Dear colleague,

Whether a gas can deposit TiN or etch it is decided by the sign of the affinity of the reaction that forms the solid. Here is that criterion as a worked problem.

## Problem

Your reactor is at $T=1200$ K and total pressure $p=50$ kPa. The reaction, written for one formula unit of solid, is

$$\mathrm{TiCl_4(g)+\tfrac12\,N_2(g)+2\,H_2(g)\rightarrow TiN(s)+4\,HCl(g)}.\tag{1}$$

The gas in contact with the solid has one of two compositions, given as mole fractions $y_i$:

| Gas | TiCl₄ | N₂ | H₂ | HCl |
|---|---|---|---|---|
| I | 0.01 | 0.30 | 0.59 | 0.10 |
| II | 0.01 | 0.30 | 0.39 | 0.30 |

Take the following model. The gas is uniform and ideal and contains these four species. Reaction (1) is the sole reaction, and stoichiometric TiN is the sole solid. Surface energy and the effect of gas pressure on the solid are left out. The standard states are the pure ideal gases at $p^\circ=100$ kPa and the pure, unstrained solid.

For the standard reaction Gibbs energy at this temperature I assume the round value $\Delta_rG^\circ=-15$ kJ/mol, and for the molar volume of the solid I assume $V_m=12$ cm³/mol. The elastic constants of cubic TiN are $C_{11}=625$ GPa and $C_{12}=165$ GPa (compiled values listed by X. Wang et al. 2016, temperature not stated); I assume that they apply at $T$. All numerical results below belong to this model.

1. Derive the criterion for deposition and etching, and apply it to both gases over unstrained TiN.
2. Find the HCl fraction at the boundary when HCl replaces H₂ at fixed TiCl₄ and N₂ fractions. Find also the pressure at which gas II reverses its action.
3. Enclose $n_0=1$ mol of either gas with excess unstrained TiN at constant $T$ and $p$. How much solid is deposited or removed?
4. Find the boundary of part 2 for a (001) film held by a rigid substrate at an equal biaxial strain $\varepsilon=0.01$.

## Solution

### 1. Affinity and saturation ratio

Let $\xi$ be the extent of reaction, so that $dn_i=\nu_i\,d\xi$. The stoichiometric numbers $\nu_i$ are $-1$, $-\tfrac12$ and $-2$ for TiCl₄, N₂ and H₂, $+4$ for HCl and $+1$ for TiN. Thus $d\xi>0$ means deposition. At constant $T$ and $p$ the Gibbs energy changes by

$$dG=\sum_i\nu_i\mu_i\,d\xi=-A\,d\xi,\qquad A\equiv-\sum_i\nu_i\mu_i,$$

which defines the affinity $A$. With gas fugacities $f_i$, solid activity $a$ and the gas constant $R$, the chemical potentials are

$$\mu_i=\mu_i^\circ+RT\ln\frac{f_i}{p^\circ},\qquad \mu_{\mathrm{TiN}}=\mu_{\mathrm{TiN}}^\circ+RT\ln a.$$

In the sum, the standard terms give $\Delta_rG^\circ=\sum_i\nu_i\mu_i^\circ$ and the logarithms combine into $RT\ln Q$, where

$$Q=\frac{a\,(f_{\mathrm{HCl}}/p^\circ)^4}{(f_{\mathrm{TiCl_4}}/p^\circ)\,(f_{\mathrm{N_2}}/p^\circ)^{1/2}\,(f_{\mathrm{H_2}}/p^\circ)^2}.$$

Hence $A=-\Delta_rG^\circ-RT\ln Q$. Introducing the equilibrium constant $K=\exp(-\Delta_rG^\circ/RT)$ and the saturation ratio $S=K/Q$, we have

$$A=RT\ln\frac KQ=RT\ln S.\tag{2}$$

For a closed system at constant $T$ and $p$ that exchanges no work other than volume work, the second law requires $dG\le0$, that is, $A\,d\xi\ge0$. Therefore:

- For $Q<K$, we have $S>1$ and $A>0$, and deposition is allowed.
- For $Q>K$, we have $S<1$ and $A<0$, and etching of the solid present is allowed.
- For $Q=K$, we have $S=1$ and $A=0$, which is the boundary.

The inequality fixes the direction of net change and leaves its rate open. Since $Q$ is inversely proportional to $f_{\mathrm{TiCl_4}}$, you can read $S$ as the actual TiCl₄ fugacity divided by the one that would give equilibrium with the other fugacities and $a$ unchanged.

In the ideal gas $f_i=y_ip$. The gaseous stoichiometric numbers sum to $+\tfrac12$, so

$$Q=a\,\frac{y_{\mathrm{HCl}}^4}{y_{\mathrm{TiCl_4}}\,y_{\mathrm{N_2}}^{1/2}\,y_{\mathrm{H_2}}^2}\left(\frac p{p^\circ}\right)^{1/2}.\tag{3}$$

The data give $RT=9.977$ kJ/mol, $\Delta_rG^\circ/RT=-1.503$ and $K=4.50$. The pressure factor is $(p/p^\circ)^{1/2}=0.707$. With $a=1$, equations (2) and (3) yield:

| Gas | $Q$ | $S$ | $A$ (kJ per mol of TiN) | Allowed change |
|---|---|---|---|---|
| I | 0.0371 | 121 | 47.9 | deposition |
| II | 6.88 | 0.654 | −4.24 | etching |

The two gases share the same negative $\Delta_rG^\circ$ and the same TiCl₄ pressure, yet they drive the reaction in opposite directions.

### 2. The boundary in composition and pressure

Put $x=y_{\mathrm{HCl}}$ and $y_{\mathrm{H_2}}=s-x$, where $s=1-y_{\mathrm{TiCl_4}}-y_{\mathrm{N_2}}=0.69$. Setting $Q=K$ in (3) and taking the square root gives

$$\frac{x^2}{s-x}=b,\qquad b=\left[\frac Ka\,y_{\mathrm{TiCl_4}}\,y_{\mathrm{N_2}}^{1/2}\left(\frac{p^\circ}{p}\right)^{1/2}\right]^{1/2}.$$

The positive root of $x^2+bx-bs=0$ is

$$x^*=\tfrac12\left(\sqrt{b^2+4bs}-b\right).\tag{4}$$

For $a=1$ we find $b=0.1866$ and $x^*=0.2775$. Because $x^2/(s-x)$ increases on $0<x<s$, deposition is allowed below this HCl fraction and etching above it. Gas I lies below it and gas II above.

At fixed composition, (3) makes $S$ proportional to $p^{-1/2}$. A gas with saturation ratio $S$ at pressure $p$ therefore reaches the boundary at $p^*=pS^2$. For gas II,

$$p^*=50\ \mathrm{kPa}\times(0.6541)^2=21.4\ \mathrm{kPa}.$$

If you pump gas II below this pressure without changing its composition, it passes to the deposition side.

### 3. Amount deposited or removed

In the closed vessel the gas amounts are $n_i=y_in_0+\nu_i\xi$, with $y_i$ the initial fractions, and their total is $n=n_0+\xi/2$. The equilibrium condition becomes

$$Q(\xi)=\frac{n_{\mathrm{HCl}}^4}{n_{\mathrm{TiCl_4}}\,n_{\mathrm{N_2}}^{1/2}\,n_{\mathrm{H_2}}^2}\left(\frac{p}{n\,p^\circ}\right)^{1/2}=K.\tag{5}$$

The units of amount cancel in this expression. To see that it has a single root, differentiate, with sums over the four gases:

$$\frac{d\ln Q}{d\xi}=\sum_i\frac{\nu_i^2}{n_i}-\frac1n\Big(\sum_i\nu_i\Big)^2.$$

By the Cauchy–Schwarz inequality the right side is non-negative, and it vanishes only if all $\nu_i/n_i$ are equal. The $\nu_i$ have both signs, so the derivative is positive. Moreover, $Q$ tends to zero as HCl runs out and to infinity as the first reactant runs out. It thus crosses $K$ once. Since $d^2G/d\xi^2=RT\,d\ln Q/d\xi>0$, the crossing is the minimum of $G$.

Solving (5) numerically for gas I gives $\xi=0.00967$ mol of TiN deposited, which uses 96.7 % of the initial TiCl₄. For gas II the root is $\xi=-0.00277$ mol, so 0.00277 mol of TiN is removed. Going beyond either root would raise $G$, so these are the largest amounts that the enclosed gases can deposit or etch.

### 4. A strained film

Strain enters (2) through the activity of the solid. Take the film to be flat and linearly elastic, with a traction-free top face, and let each added layer adopt the same in-plane strain $\varepsilon$. With normal strain $\varepsilon_z$ and no shear, the elastic energy per unstrained volume of a cubic crystal is

$$w=\tfrac12C_{11}\left(2\varepsilon^2+\varepsilon_z^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).$$

The free face requires $\partial w/\partial\varepsilon_z=0$, so $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Substitution gives

$$w=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=703\ \mathrm{GPa}.$$

Each mole added to the film then stores the extra energy $W=V_mM\varepsilon^2$, which raises the chemical potential of the solid by $RT\ln a=W$. Using $1\ \mathrm{GPa\,cm^3}=1\ \mathrm{kJ}$,

$$W=12\ \mathrm{cm^3\,mol^{-1}}\times703\ \mathrm{GPa}\times(0.01)^2=0.843\ \mathrm{kJ\,mol^{-1}},$$

and $a=\exp(W/RT)=1.088$. By (2) and (3), the affinity in a given gas falls by $W$ and the saturation ratio is divided by $a$. Tension and compression act alike, because $W$ is even in $\varepsilon$.

For the film, the affinity is 47.0 kJ/mol in gas I and −5.08 kJ/mol in gas II, so both gases keep their directions. The boundary moves, however: (4) now has $b=0.1789$ and gives $x^*=0.2731$.

Between the HCl fractions 0.2731 and 0.2775 the two forms of the solid thus have affinities of opposite sign. At the midpoint, $x=0.2753$, the affinity is 0.421 kJ/mol for unstrained TiN and −0.423 kJ/mol for the film. In this interval the same gas is allowed to deposit unstrained TiN and to etch your strained film.

Compared with unstrained TiN, the film at $\varepsilon=0.01$ has an affinity lower by $W=0.843$ kJ/mol at every HCl fraction, as the plot shows for HCl replacing H₂ at $T=1200$ K, $p=50$ kPa, $y_{\mathrm{TiCl_4}}=0.01$ and $y_{\mathrm{N_2}}=0.30$. Each form of the solid may grow where its curve lies above $A=0$ and be etched where it lies below. The film's curve crosses zero first, and the two vertical lines enclose the interval of opposite signs.

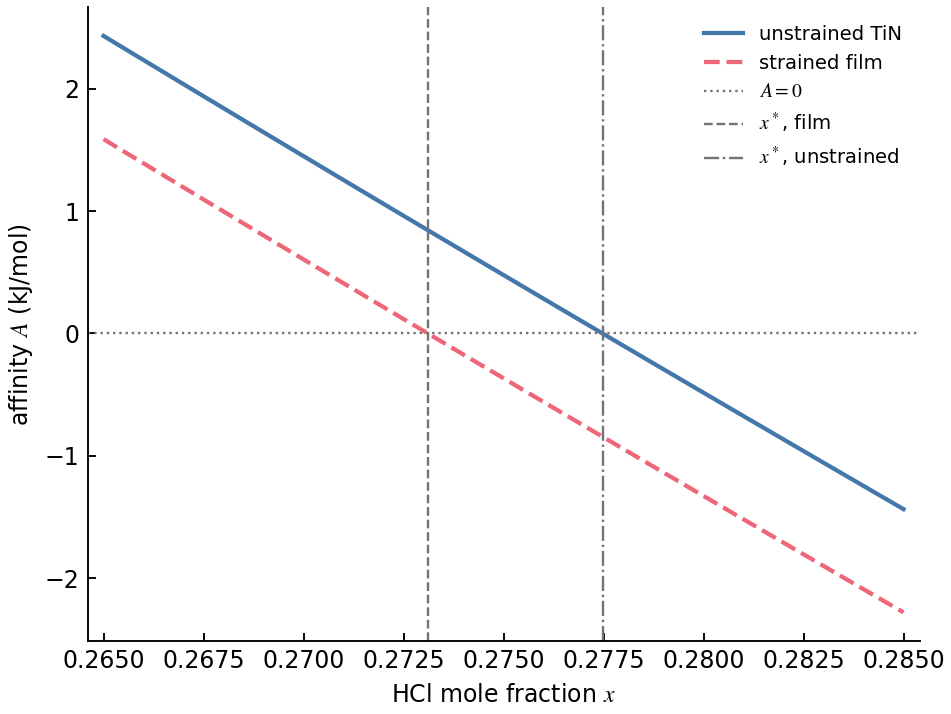

